Ripple drift on fused silica: what two depths and one crest shift tell me

Problem

I have a fused silica surface under 800 eV Ar⁺, with the beam at θ = 50° from the mean surface normal. The ripple wavevector lies along the projected beam. These readings are made up for the exercise and rounded to 1 nm; each run lasts 600 s at the same ion energy and flux.

Depth removed at normal incidence: d₀ = 212 nm
Mean depth removed at 50°, along the mean normal: d₁ = 276 nm
Crest shift at 50°, against the projected beam: ℓ = 117 nm

The standard errors, rounding included, are 1 nm for each depth and 2 nm for the shift. I take them as independent, and θ as exact. One crest was followed throughout, so no whole wavelength is missing from ℓ.

For the yield I assume the model law

Y(θ) = Y(0) (cos θ)^(−f) exp[−S(1/cos θ − 1)].

I want f and S, their errors, and the angle at which the drift reverses.

From drift to yield

J is the ion flux through an area perpendicular to the beam, n the number density of SiO₂ units, and Y the number of such units removed per ion. A plane then recedes along its normal at

V(θ) = (J/n) Y(θ) cos θ.

I point x along the projected ion travel and let h(x,t) be the surface height. A slope hₓ > 0 faces the beam, so the local incidence angle is θ − arctan hₓ. If erosion depends on this angle alone,

∂h/∂t = −V(θ − arctan hₓ) √(1 + hₓ²).

I write h = −V(θ)t + η and keep first order in the slope:

∂η/∂t = V′(θ) ∂η/∂x, so η(x,t) = η(x + V′t, 0).

With V′ = dV/dθ in radians, the ripple moves towards −x at speed V′: against the projected beam if V′ > 0, with it if V′ < 0.

Curvature terms don't spoil this. Adding Bηₓₓ + Cηₓₓₓ to the right side multiplies a sinusoid's amplitude by exp(−Bk²t) and changes its speed to V′ − Ck². The B term leaves the crest speed alone, and the C term vanishes in the long-wave limit k → 0, which I use here.

My readings give V = d₁/T = 0.460 nm/s and V′ = ℓ/T = 0.195 nm/s at 50°.

Inversion

The yield law gives

V′/V = tan θ (f − 1 − S/cos θ).

I set q = 1/cos θ, L = ln(d₁/d₀) and g = ℓ/(d₁ tan θ). Time, J and n cancel, leaving two linear equations:

L = (f − 1) ln q − S(q − 1)
g = f − 1 − Sq

Eliminating f:

S = (L − g ln q)/D, D = q ln q − q + 1
f = 1 + g + qS

D is zero at q = 1 and its derivative is ln q, so D > 0 for any oblique angle and the solution is unique. Here L = 0.264, g = 0.356 and D = 0.132, hence

S = 0.81, f = 2.61.

How the errors carry through

I differentiate with respect to each reading:

∂S/∂d₀ = −1/(D d₀)
∂S/∂d₁ = (1 + g ln q)/(D d₁)
∂S/∂ℓ = −ln q/(D d₁ tan θ)

∂f/∂d₀ = −q/(D d₀)
∂f/∂d₁ = [q + g(q − 1)]/(D d₁)
∂f/∂ℓ = −(q − 1)/(D d₁ tan θ)

To first order, each squared standard error is the sum of (derivative × reading error)². I get

δS = 0.05, δf = 0.08.

The common factor 1/D = 7.6 amplifies the errors. For g > 0 each reading pushes S and f the same way, so their errors are positively correlated.

Reversal angle

V′ = 0 requires cos θᵣ = S/(f − 1). Since S > 0 and f − 1 > S here, V rises up to θᵣ and falls beyond it. For its error I use Q = 1/cos θᵣ = q + g/S and go back to the readings:

∂Q/∂d₀ = g/(S²D d₀)
∂Q/∂d₁ = −g(1 + L)/(S²D d₁)
∂Q/∂ℓ = L/(S²D d₁ tan θ)

With δθᵣ = δQ cos²θᵣ/sin θᵣ, in radians before conversion,

θᵣ = 59.9° ± 0.5°.

Had I combined δS and δf as if independent, I would have found ± 2.7°, more than four times too wide. The shared errors largely cancel in the ratio S/(f − 1).

The yield itself peaks where cos θ = S/f, at 72.0°. Between the two angles Y still rises while V falls, so the ripples already drift with the projected beam. The reversal marks the maximum of V = (J/n)Y cos θ, not that of Y. Both angles rest on the assumed yield law and belong to this model.

That the drift reverses at the maximum of V, not at that of Y, shows when both are plotted against θ, each divided by its own maximum, with f = 2.61 and S = 0.81 held fixed. V peaks at 59.9° and is already falling while Y climbs on to its own peak at 72.0°.

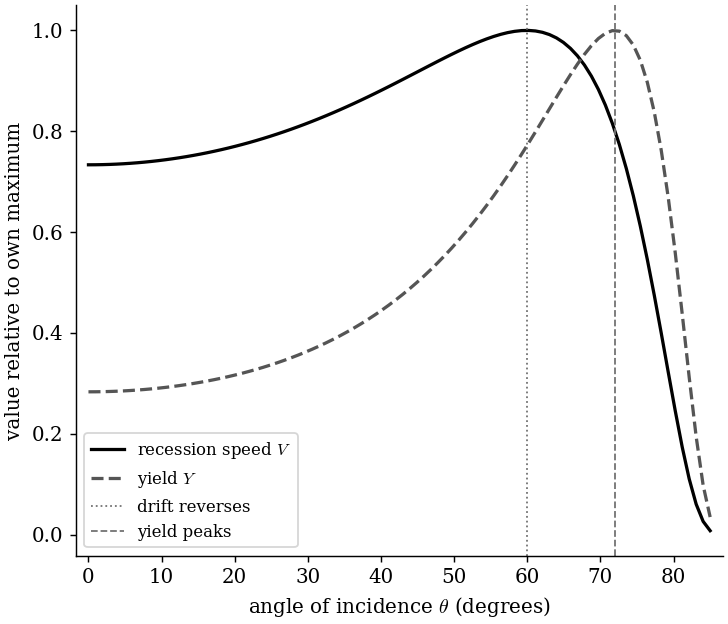

